\section*{The sinc kinetic matrix and a pseudopotential sodium atom}

\paragraph{Conventions.} Hartree atomic units are used: lengths are in $a_0$, energies in $E_h$, and the kinetic operator of one coordinate is $\hat T=-\tfrac12\,\mathrm d^2/\mathrm dx^2$. The grid points are $x_j=jd$, with $j$ an integer and spacing $d>0$, and $k_c=\pi/d$ is the cutoff momentum. An upright $\mathrm i$ is the imaginary unit and an italic $i$ is an index. The Fourier transform is
\begin{equation}
\tilde f(k)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}f(x)\,e^{-\mathrm ikx}\,\mathrm dx .
\end{equation}
A square-integrable function is called band-limited if $\tilde f(k)=0$ for $|k|>k_c$. These functions form the space $\mathcal B$.

\subsection*{Problem 1. The sinc basis}

Define
\begin{equation}
\phi_j(x)=\frac1{\sqrt d}\,\frac{\sin[\pi(x-x_j)/d]}{\pi(x-x_j)/d}.
\end{equation}
Find the values of $\phi_j$ on the grid and its Fourier transform. Show that the $\phi_j$ are an orthonormal basis of $\mathcal B$, and find the expansion coefficients of a function $f$ in $\mathcal B$.

\paragraph{Solution.} The sine vanishes at every grid point. At $x=x_j$ the denominator vanishes too and the quotient tends to 1, so $\phi_j(x_i)=\delta_{ij}/\sqrt d$. Direct integration confirms that
\begin{equation}
\phi_j(x)=\frac{\sqrt d}{2\pi}\int_{-k_c}^{k_c}e^{\mathrm ik(x-x_j)}\,\mathrm dk .
\end{equation}
Hence $\tilde\phi_j(k)=\sqrt{d/2\pi}\,e^{-\mathrm ikx_j}$ for $|k|<k_c$, and the transform is zero outside this interval. Parseval's theorem and the substitution $\theta=kd$ give
\begin{equation}
\langle\phi_i|\phi_j\rangle=\frac1{2\pi}\int_{-\pi}^{\pi}e^{\mathrm i(i-j)\theta}\,\mathrm d\theta=\delta_{ij}.
\end{equation}
The functions $e^{-\mathrm ikjd}$ are the complete Fourier basis of an interval of length $2\pi/d$, so the $\phi_j$ span $\mathcal B$. The coefficients in $f=\sum_jc_j\phi_j$ are
\begin{equation}
c_j=\sqrt{\frac d{2\pi}}\int_{-k_c}^{k_c}\tilde f(k)\,e^{\mathrm ikx_j}\,\mathrm dk=\sqrt d\,f(x_j).
\label{eq:coef}
\end{equation}
A band-limited function is therefore fixed by its values on the grid.

\subsection*{Problem 2. The kinetic matrix on the line}

Evaluate $T_{ij}=\langle\phi_i|\hat T|\phi_j\rangle$ in closed form.

\paragraph{Solution.} In momentum space $\hat T$ multiplies by $k^2/2$. The matrix element depends on the indices through $n=i-j$, and we write it as $t_n$:
\begin{equation}
t_n=\frac d{2\pi}\int_{-k_c}^{k_c}\frac{k^2}2\,e^{\mathrm iknd}\,\mathrm dk
=\frac1{2\pi d^2}\int_0^\pi\theta^2\cos n\theta\,\mathrm d\theta .
\label{eq:tn}
\end{equation}
The sine part has dropped out because it is odd, and $t_{-n}=t_n$. For $n=0$ the last integral is $\pi^3/3$. For $n\ne0$, two integrations by parts give
\begin{equation}
\int_0^\pi\theta^2\cos n\theta\,\mathrm d\theta
=\left[\frac{\theta^2\sin n\theta}{n}+\frac{2\theta\cos n\theta}{n^2}-\frac{2\sin n\theta}{n^3}\right]_0^\pi
=\frac{2\pi(-1)^n}{n^2}.
\end{equation}
The kinetic matrix is thus
\begin{equation}
T_{ii}=\frac{\pi^2}{6d^2},\qquad
T_{ij}=\frac{(-1)^{i-j}}{d^2(i-j)^2}\quad(i\ne j).
\label{eq:line}
\end{equation}
Since $\sum_{n\ge1}n^{-2}=\pi^2/6$, each row is absolutely summable, with $\sum_n|t_n|=\pi^2/(2d^2)$.

\subsection*{Problem 3. The range in which the matrix is exact}

(a) Apply the infinite matrix \eqref{eq:line} to the grid values of $e^{\mathrm ikx}$, and evaluate the result for $k=k_c/2$ and $k=3k_c/2$.
(b) For a function $f$ with $(1+k^2)|\tilde f|$ integrable, bound the error
\begin{equation}
\Delta_i=\sum_jT_{ij}f(x_j)+\tfrac12f''(x_i).
\end{equation}
(c) Compare error and bound at $x=0$ for $f=e^{-x^2/2}$ and $d=1$.

\paragraph{Solution.} (a) By \eqref{eq:tn}, the $t_n$ are the Fourier coefficients of $\theta^2/(2d^2)$ on $[-\pi,\pi]$. The periodic continuation of this parabola is continuous and its coefficients are absolutely summable, so the series converges to it at every point. Let $\bar k$ be $k$ shifted into $[-k_c,k_c]$ by a multiple of $2k_c$. Then
\begin{equation}
\sum_jT_{ij}\,e^{\mathrm ikx_j}
=\frac{e^{\mathrm ikx_i}}{d^2}\left[\frac{\pi^2}6+2\sum_{n=1}^\infty\frac{(-1)^n\cos nkd}{n^2}\right]
=\frac{\bar k^2}2\,e^{\mathrm ikx_i}.
\label{eq:wave}
\end{equation}
For $|k|\le\pi/d$ we have $\bar k=k$, and the matrix gives the kinetic energy exactly.

At $k=k_c/2$ the terms with odd $n$ vanish, and the bracket is $\pi^2/6-\pi^2/24=\pi^2/8$. The energy $\pi^2/(8d^2)$ equals $k^2/2$. At $k=3k_c/2$ the grid values are those of a wave with $\bar k=-k_c/2$. The matrix again returns $\pi^2/(8d^2)$, which is one ninth of $k^2/2$.

(b) Write $f(x_j)$ as a Fourier integral. Absolute convergence allows the sum and the integral to be exchanged, and \eqref{eq:wave} gives
\begin{equation}
\Delta_i=\frac1{\sqrt{2\pi}}\int_{|k|>k_c}\frac{\bar k^2-k^2}2\,\tilde f(k)\,e^{\mathrm ikx_i}\,\mathrm dk .
\end{equation}
Because $0\le k^2-\bar k^2\le k^2$,
\begin{equation}
|\Delta_i|\le\eta(d)\equiv\frac1{2\sqrt{2\pi}}\int_{|k|>k_c}k^2\,|\tilde f(k)|\,\mathrm dk .
\label{eq:eta}
\end{equation}
The error vanishes for every band-limited function.

(c) Here $-\tfrac12f''(0)=\tfrac12$, while the grid sum is
\begin{equation}
\frac1{d^2}\left[\frac{\pi^2}6+2\sum_{n=1}^\infty\frac{(-1)^n}{n^2}\,e^{-n^2d^2/2}\right]=0.49711.
\end{equation}
Thus $\Delta_0=-0.00289$. With $\tilde f=e^{-k^2/2}$, one integration by parts gives
\begin{equation}
\eta=\frac{k_c\,e^{-k_c^2/2}}{\sqrt{2\pi}}+\frac12\operatorname{erfc}\frac{k_c}{\sqrt2}=0.00985,
\end{equation}
which exceeds $|\Delta_0|$, as \eqref{eq:eta} requires.

The spacing $d$ is varied in the figure, which compares $|\Delta_0|$ with $\eta(d)$ on a logarithmic scale for the same function $f=e^{-x^2/2}$ at $x=0$. The error stays below the bound over the whole range. Both fall ever more steeply as the grid is refined, because the cutoff $k_c=\pi/d$ moves out into the Gaussian tail of $\tilde f$.

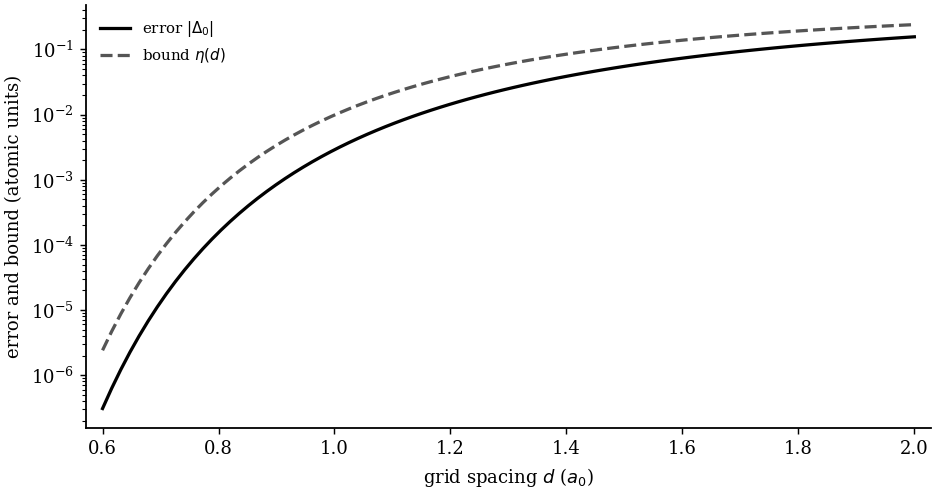

\subsection*{Problem 4. The radial matrix}

An orbital in a central field is written $\psi=r^{-1}u(r)Y_{lm}$, with $u(0)=0$ and $\int_0^\infty u^2\,\mathrm dr=1$. Construct an orthonormal sinc basis on $r\ge0$ that obeys the boundary condition. Find the matrix of $-\tfrac12\,\mathrm d^2/\mathrm dr^2$ on the points $r_i=id$, $i=1,2,\dots$

\paragraph{Solution.} Continue $u$ to negative arguments as an odd function. Since $\phi_j(-x)=\phi_{-j}(x)$, the combinations
\begin{equation}
\chi_j(r)=\phi_j(r)-\phi_{-j}(r),\qquad j\ge1,
\end{equation}
are odd and vanish at the origin. For an odd function in $\mathcal B$, \eqref{eq:coef} gives $c_0=0$ and $c_{-j}=-c_j$, so the $\chi_j$ span these functions.

A product of two odd functions is even, and its integral over the half-line is half that over the whole line. For $i,j\ge1$,
\begin{equation}
\int_0^\infty\chi_i\chi_j\,\mathrm dr=\tfrac12\left(2\delta_{ij}-2\delta_{i,-j}\right)=\delta_{ij}.
\end{equation}
The $\chi_j$ are therefore normalised as they stand, and $\chi_j(r_i)=\delta_{ij}/\sqrt d$. The operator $\hat T$ preserves parity, so the same argument gives
\begin{equation}
T^{\mathrm{rad}}_{ij}=\int_0^\infty\chi_i\,\hat T\chi_j\,\mathrm dr
=\tfrac12\left(t_{i-j}-t_{i+j}-t_{-i-j}+t_{j-i}\right)=t_{i-j}-t_{i+j}.
\label{eq:image}
\end{equation}
The second term couples $r_i$ to the mirror point $-r_j$. On the diagonal it is $t_{2i}=1/(4i^2d^2)$. Off the diagonal we use $(-1)^{i+j}=(-1)^{i-j}$. The result is
\begin{equation}
T^{\mathrm{rad}}_{ij}=
\begin{cases}
\dfrac1{2d^2}\left(\dfrac{\pi^2}3-\dfrac1{2i^2}\right), & i=j,\\[3ex]
\dfrac{(-1)^{i-j}}{d^2}\left[\dfrac1{(i-j)^2}-\dfrac1{(i+j)^2}\right], & i\ne j.
\end{cases}
\label{eq:rad}
\end{equation}
For an odd function $u$, pairing the terms $j$ and $-j$ shows that
\begin{equation}
\sum_{j=-\infty}^{\infty}T_{ij}\,u(x_j)=\sum_{j=1}^\infty T^{\mathrm{rad}}_{ij}\,u(r_j).
\end{equation}
The bound \eqref{eq:eta} thus holds for the radial matrix, with $\tilde f$ the transform of the odd continuation of $u$. In particular, the infinite radial matrix is exact when that continuation is band-limited.

\subsection*{Problem 5. A finite grid}

Keep the points $i=1,\dots,N$. Show that all eigenvalues of the $N\times N$ matrix \eqref{eq:rad} lie strictly between $0$ and $k_c^2/2$. Write out the case $N=3$.

\paragraph{Solution.} Insert \eqref{eq:tn} into \eqref{eq:image} and use $\cos(i-j)\theta-\cos(i+j)\theta=2\sin i\theta\,\sin j\theta$:
\begin{equation}
T^{\mathrm{rad}}_{ij}=\frac1{\pi d^2}\int_0^\pi\theta^2\sin i\theta\,\sin j\theta\,\mathrm d\theta .
\end{equation}
For a real unit vector $\mathbf c$, put $s(\theta)=\sum_{j=1}^Nc_j\sin j\theta$. The orthogonality of the sines gives $(2/\pi)\int_0^\pi s^2\,\mathrm d\theta=1$, and
\begin{equation}
\mathbf c^{\mathsf T}T^{\mathrm{rad}}\mathbf c=\frac2\pi\int_0^\pi\frac{\theta^2}{2d^2}\,s(\theta)^2\,\mathrm d\theta .
\end{equation}
This is an average of $\theta^2/(2d^2)$ with a continuous, non-negative weight, so it lies strictly between $0$ and $\pi^2/(2d^2)$. Choosing $\mathbf c$ as an eigenvector proves the statement. For $N=3$,
\begin{equation}
d^2\,T^{\mathrm{rad}}=
\begin{pmatrix}
\frac{\pi^2}6-\frac14 & -\frac89 & \frac3{16}\\[1ex]
-\frac89 & \frac{\pi^2}6-\frac1{16} & -\frac{24}{25}\\[1ex]
\frac3{16} & -\frac{24}{25} & \frac{\pi^2}6-\frac1{36}
\end{pmatrix}.
\end{equation}
Its eigenvalues are $0.328$, $1.312$ and $2.955$, all positive and below $\pi^2/2=4.935$.

\subsection*{Problem 6. Adding a potential}

The radial equation for $l=0$ is $-\tfrac12u''+Vu=\varepsilon u$.
(a) Turn it into a matrix problem by evaluating the potential integrals with the grid rule $\int_0^\infty g\,\mathrm dr\approx d\sum_{m\ge1}g(r_m)$. Bound the residual that a solution of the differential equation leaves in the matrix equations, if its odd continuation meets the condition of Problem 3(b).
(b) Solve the case $V=r^2/2$ with $d=0.5$ and $N=14$, with and without the mirror term $t_{i+j}$.

\paragraph{Solution.} (a) Since $\chi_j(r_m)=\delta_{jm}/\sqrt d$, the rule gives
\begin{equation}
d\sum_{m\ge1}\chi_i(r_m)\,V(r_m)\,\chi_j(r_m)=V(r_i)\,\delta_{ij}.
\end{equation}
This diagonal potential and the kinetic matrix \eqref{eq:rad} define the discrete-variable representation:
\begin{equation}
\sum_{j=1}^NH_{ij}c_j=\varepsilon\,c_i,\qquad H_{ij}=T^{\mathrm{rad}}_{ij}+V(r_i)\,\delta_{ij}.
\label{eq:dvr}
\end{equation}
The matrix is real and symmetric, and $c_i/\sqrt d$ represents $u(r_i)$.

Now let $u$ and $\varepsilon$ solve the differential equation. On the infinite grid the residual at $r_i$ is $\Delta_i$. Cutting the grid removes the terms with $j>N$, in which each $t_n$ occurs at most once. With the row sum from Problem 2,
\begin{equation}
\left|\sum_{j=1}^NH_{ij}u(r_j)-\varepsilon u(r_i)\right|\le\eta(d)+\frac{\pi^2}{2d^2}\max_{j>N}|u(r_j)| .
\label{eq:res}
\end{equation}
The first term is set by the momenta above $\pi/d$, and the second by the part of the orbital beyond $Nd$.

(b) The solutions with $u(0)=0$ are the odd states of the one-dimensional oscillator, whose lowest energies are $3/2$, $7/2$ and $11/2$. Diagonalising \eqref{eq:dvr} gives $1.500000$, $3.500000$ and $5.500000$. Without the mirror term the lowest eigenvalue is $1.569$. Omitting that term amounts to setting the grid values at negative $r$ to zero, so that the matrix acts on a function with a kink at the origin in place of the smooth odd state.

\subsection*{Problem 7. Hartree--Fock equation of a pseudopotential sodium atom}

In a model of sodium, the nucleus and the ten core electrons are replaced by the fixed local pseudopotential
\begin{equation}
V(r)=-\frac{\operatorname{erf}(r/a)}r+A\,e^{-r^2/a^2},
\label{eq:pp}
\end{equation}
with the assumed parameters $a=1.5\,a_0$ and $A=1\,E_h$. The first term tends to $-1/r$, the potential energy in the field of a singly charged core, and the second is a core repulsion. One valence electron remains, and its nodeless ground state stands for the $3s$ orbital.
(a) Reduce its Hartree--Fock equation to the radial equation of Problem 6.
(b) Show that $\eta(d)$ for this orbital falls faster than any power of $d$.

\paragraph{Solution.} (a) The Fock operator is $-\tfrac12\nabla^2+V+\hat J-\hat K$. With a single occupied spin orbital $\psi$, the Coulomb and exchange operators act on $\psi$ in the same way:
\begin{equation}
\hat J\psi(\mathbf r)=\hat K\psi(\mathbf r)=\psi(\mathbf r)\int\frac{|\psi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,\mathrm d^3r' .
\end{equation}
They cancel, leaving $(-\tfrac12\nabla^2+V)\psi=\varepsilon\psi$. The centrifugal term $l(l+1)/(2r^2)$ is positive for $l>0$, so the ground state has $l=0$ and obeys $-\tfrac12u''+Vu=\varepsilon u$. The valence energy equals $\varepsilon$. Because the core is fixed, the ionisation energy of the model is $-\varepsilon$.

(b) The representation
\begin{equation}
\frac{\operatorname{erf}(r/a)}r=\frac2{a\sqrt\pi}\int_0^1e^{-r^2y^2/a^2}\,\mathrm dy
\end{equation}
shows that $V$ is a smooth, even function of $r$ and that $V$ and each of its derivatives are bounded. Its value at the origin is $A-2/(a\sqrt\pi)=0.248\,E_h$.

The odd continuation of $u$ has a continuous first derivative and satisfies $u''=2(V-\varepsilon)u$ on the whole line. Thus $u''$ is square-integrable, and so is $u'$, because $2k^2\le1+k^4$. Repeated differentiation of the equation shows that every derivative $u^{(m)}$ has a finite norm $\|u^{(m)}\|$ on the line. For $m\ge3$, the Cauchy--Schwarz inequality and Parseval's theorem give
\begin{equation}
\int_{|k|>k_c}k^2|\tilde u|\,\mathrm dk
\le\left(\int_{|k|>k_c}k^{4-2m}\,\mathrm dk\right)^{1/2}\|u^{(m)}\|
=\sqrt{\frac2{2m-5}}\left(\frac d\pi\right)^{m-5/2}\|u^{(m)}\| .
\end{equation}
Since $m$ is arbitrary, the first term of \eqref{eq:res} falls faster than any power of $d$ as $d\to0$.

\subsection*{Problem 8. The valence energy of the sodium model}

(a) Solve \eqref{eq:dvr} with the potential \eqref{eq:pp} for a series of spacings at the fixed extent $Nd=24\,a_0$, and test the extent by enlarging it.
(b) Check the energy by a Rayleigh--Ritz calculation with the normalised functions $g_m\propto r\,e^{-\alpha_mr^2}$, where $\alpha_m=\alpha_0q^m$, $\alpha_0=0.01\,a_0^{-2}$, $q=1.6$ and $m=0,\dots,15$.
(c) State the ionisation energy of the model.

\paragraph{Solution.} (a) For $d=1.0\,a_0$, equations \eqref{eq:rad} and \eqref{eq:pp} give the first elements $H_{11}=1.3819\,E_h$, $H_{12}=-0.8889\,E_h$ and $H_{22}=1.2811\,E_h$. The table lists the lowest eigenvalue for each grid and its difference from the value $\varepsilon_{\mathrm f}$ on the finest grid.

\begin{center}
\begin{tabular}{cccr}
\hline
$d/a_0$ & $N$ & $\varepsilon/E_h$ & $(\varepsilon-\varepsilon_{\mathrm f})/\mu E_h$\\
\hline
$2.0$ & 12 & $-0.18303126$ & $-4808.771$\\
$1.5$ & 16 & $-0.17756086$ & $661.626$\\
$1.2$ & 20 & $-0.17820564$ & $16.850$\\
$1.0$ & 24 & $-0.17823064$ & $-8.152$\\
$0.8$ & 30 & $-0.17822246$ & $0.026$\\
$0.6$ & 40 & $-0.17822249$ & $0$\\
\hline
\end{tabular}
\end{center}

At $d=0.8\,a_0$, raising $N$ from 30 to 40 extends the grid to $32\,a_0$ and changes the eigenvalue by less than $1\,\mu E_h$.

(b) Put $p=\alpha_m+\alpha_n$. The integrals needed are
\begin{equation}
\int_0^\infty r^2e^{-pr^2}\,\mathrm dr=\frac{\sqrt\pi}{4p^{3/2}},\qquad
\int_0^\infty r\operatorname{erf}(r/a)\,e^{-pr^2}\,\mathrm dr=\frac1{2p\sqrt{1+pa^2}},
\end{equation}
the second following from an integration by parts. Also $-\tfrac12g_n''=(3\alpha_n-2\alpha_n^2r^2)g_n$, and the mean of $r^2$ with the weight $r^2e^{-pr^2}$ is $3/(2p)$. The overlap and Hamiltonian matrices are therefore
\begin{equation}
S_{mn}=\left(\frac{2\sqrt{\alpha_m\alpha_n}}p\right)^{3/2},
\end{equation}
\begin{equation}
H^{\mathrm G}_{mn}=S_{mn}\left[\frac{3\alpha_m\alpha_n}p-2\sqrt{\frac p{\pi(1+pa^2)}}+A\left(\frac{pa^2}{1+pa^2}\right)^{3/2}\right].
\end{equation}
The lowest root of $\det(H^{\mathrm G}-\varepsilon S)=0$ is $-0.17822249\,E_h$. By the variational principle it is an upper bound to the ground-state energy of the model. It is obtained without the grid or its kinetic matrix, and it agrees with $\varepsilon_{\mathrm f}$ to better than one part in $10^5$.

(c) For the assumed $a$ and $A$, the Hartree--Fock valence energy and the ionisation energy of the sodium model are
\begin{equation}
\varepsilon=-0.17822\,E_h,\qquad -\varepsilon=4.850\ \mathrm{eV}.
\end{equation}
The radial sinc matrix with 24 points at spacing $1.0\,a_0$ reproduces the finest-grid value to within 1 meV.